Inferring the enthalpy and entropy of nitridation of TaSi₂ from threshold nitrogen pressures

Dear colleague,

Five threshold pressures are enough to determine the enthalpy and entropy of the reaction that turns your silicide into a nitride, and the same data fix the threshold at your annealing temperature, T₀ = 1200 K. The numbers below are made for this exercise and rounded as data are. What follows from them describes the model sample, not tantalum disilicide as a measured material.

THE DATA

The sample is TaSi₂ in contact with free solid silicon, under nitrogen. At each temperature, p* is the pressure above which TaN grows at the expense of TaSi₂ and below which it reverts.

T / K        p* / Pa
1100        28
1150        88
1200        300
1250        790
1300        2200

The errors of ln p* are independent, with the same standard deviation s = 0.06, rounding included. The temperatures are first taken as exact. The standard pressure is p₀ = 100 kPa.

The questions are: what are ΔH and ΔS of the reaction, what is ΔG at T₀, and how far can each be trusted?

FROM THRESHOLD TO FREE ENERGY

The reaction, written per mole of Ta, is

TaSi₂ + ½ N₂ → TaN + 2 Si.

I take nitrogen as an ideal gas held at pressure p, and the solids as pure phases of unit activity. Silicon nitride and other tantalum nitrides are assumed not to form, so the threshold belongs to this constrained equilibrium.

Let G_f be the standard formation free energy per mole of Ta at temperature T. The elements in their standard states have G_f = 0, so the released silicon adds nothing. Consuming half a mole of N₂ contributes −½RT ln(p/p₀). The free energy change per mole of reaction is therefore

Δ_rG = ΔG − ½RT ln(p/p₀), with ΔG = G_f(TaN) − G_f(TaSi₂).

The reaction runs forward when Δ_rG < 0. Setting Δ_rG = 0 gives the threshold:

p*/p₀ = exp(2ΔG/RT).

Each measured pressure thus yields a free energy, ΔG = ½RT ln(p*/p₀). It yields the difference of the two formation energies and neither one separately: adding the same amount to both leaves p* unchanged.

A STRAIGHT LINE CENTRED ON YOUR ANNEAL

Now let ΔH and ΔS be constant over the temperature range of the table, so that ΔG(T) = ΔH − TΔS. Define

y = ln(p*/p₀),  u = T₀/T − 1.

Then

y = 2ΔH/(RT) − 2ΔS/R = a + bu,

where

a = 2ΔG(T₀)/(RT₀),  b = 2ΔH/(RT₀).

The intercept is the free energy at your annealing temperature and the slope is the enthalpy, each in units of ½RT₀. Their difference gives the entropy, ΔS = ½R(b − a).

Write ū and ȳ for the means over the n = 5 points, and S = Σ(u − ū)². Minimising Σ(y − a − bu)² with respect to a and b gives

b = Σ(u − ū)y / S,  a = ȳ − bū.

With the table inserted, a = −5.846 and b = −26.05. Hence

ΔG(T₀) = -29.16 kJ/mol,
ΔH = -129.9 kJ/mol,
ΔS = -84.0 J/(mol K).

The fitted threshold at T₀ is p₀eᵃ = 289 Pa.

As a check on the line, the sum of squared residuals divided by s² is 2.1. For a correct model with the stated errors its expectation is n − 2 = 3, so the scatter gives no reason to enlarge s.

The least-squares fit of y = a + bu is drawn here with the five data points, for T₀ = 1200 K and p₀ = 100 kPa. The points lie close to the line, with the hotter samples on the left. The line crosses u = 0 at the intercept a, which gives ΔG(T₀), and its slope b gives ΔH.

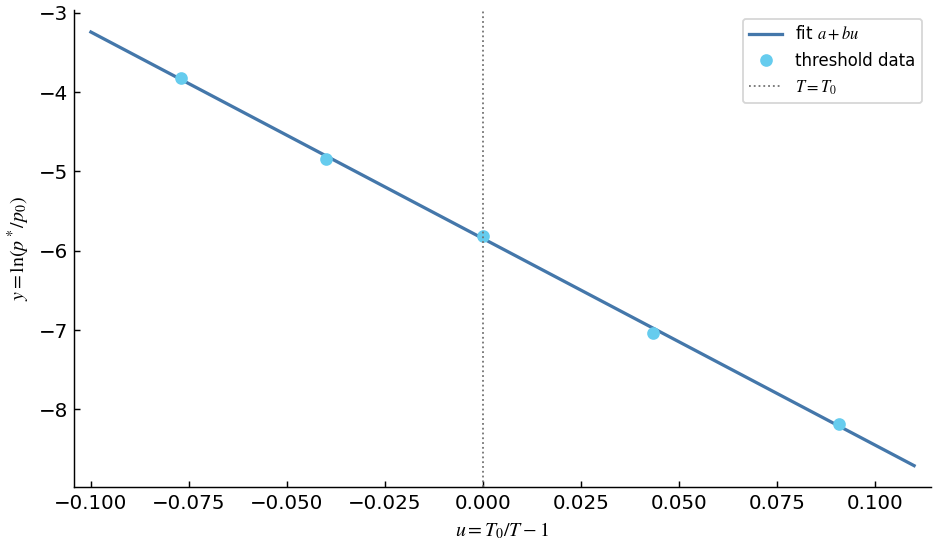

HOW THE RANDOM ERRORS CARRY THROUGH

The slope is a linear combination of the y values with weights (u − ū)/S. Independent errors add in squares, so

var(b) = s² Σ(u − ū)²/S² = s²/S.

The mean has var(ȳ) = s²/n. Its covariance with b is s² Σ(u − ū)/(nS), which vanishes because the deviations sum to zero. From a = ȳ − ūb and b − a = (1 + ū)b − ȳ it follows that

var(a) = s² [1/n + ū²/S],
var(b − a) = s² [1/n + (1 + ū)²/S].

Multiplying the standard deviations of a and b by ½RT₀, and that of b − a by ½R, gives the standard errors:

σ(ΔG at T₀) = 0.13 kJ/mol,
σ(ΔH) = 2.3 kJ/mol,
σ(ΔS) = 1.9 J/(mol K).

The error of the free energy at T₀ is so small because the temperatures lie evenly about T₀. This makes ū small, and the error of the slope hardly enters the intercept.

Please do not combine the last two errors as if they were independent. Since cov(b, b − a) = (1 + ū)s²/S, the correlation coefficient of ΔH and ΔS is

ρ = (1 + ū) σ(b)/σ(b − a) = 0.9983.

An enthalpy that comes out too high is thus accompanied by an entropy that comes out too high, and the two errors largely cancel in ΔH − T₀ΔS. The full formula,

σ²(ΔG) = σ²(ΔH) + T₀²σ²(ΔS) − 2ρT₀σ(ΔH)σ(ΔS),

returns the small value above. Dropping its last term would give 3.2 kJ/mol instead. If you pass the results on, pass on ρ too, or quote ΔG(T₀) and ΔH.

TWO ERRORS THAT THE SCATTER DOES NOT SHOW

First, suppose your gauge reads every pressure too high by the same factor g. Every y then rises by ln g. The slope stays put, because Σ(u − ū) = 0, while the intercept rises by ln g. The inferred values shift by

δ(ΔH) = 0,  δ(ΔG) = ½RT₀ ln g,  δ(ΔS) = −½R ln g.

For g = 1.05, the shift in ΔG is 0.24 kJ/mol, more than its random standard error. Repeating the whole series m times with the same gauge divides the random errors by √m and leaves this shift as it is.

Second, suppose the sample is hotter than the thermometer says by δT. The threshold assigned to T₀ then belongs to T₀ + δT. Converting it with the temperature as read gives

½RT₀ · 2[ΔH − (T₀ + δT)ΔS]/[R(T₀ + δT)] = ΔH T₀/(T₀ + δT) − T₀ΔS.

Subtracting the true ΔG(T₀) = ΔH − T₀ΔS leaves the error

δ(ΔG) = −ΔH δT/(T₀ + δT).

This is the error of a free energy taken from the single threshold at T₀. With the inferred ΔH and δT = 3 K it amounts to 0.32 kJ/mol, again more than the random standard error of the fit. It is positive because ΔH is negative: the hotter sample has a higher threshold, which makes the nitride look less stable relative to the silicide than it is.

WHAT THIS MEANS FOR THE ANNEAL

At T₀ and a nitrogen pressure of p₀, the logarithm in Δ_rG vanishes and the driving force is ΔG(T₀) itself. It is negative, so the model silicide converts. To keep the silicide, hold the nitrogen pressure below 289 Pa, with a margin for the errors: the random standard error of ln p* at T₀ is 0.027, and a gauge factor g adds ln g.

If you want a better enthalpy, spread the temperatures further apart, as long as ΔH and ΔS stay constant over the wider range. With the same n and s, doubling every deviation u − ū halves σ(ΔH). If you want a better free energy at T₀, calibrate the gauge and the thermometer first: for the two offsets considered here, each shift exceeds the random error.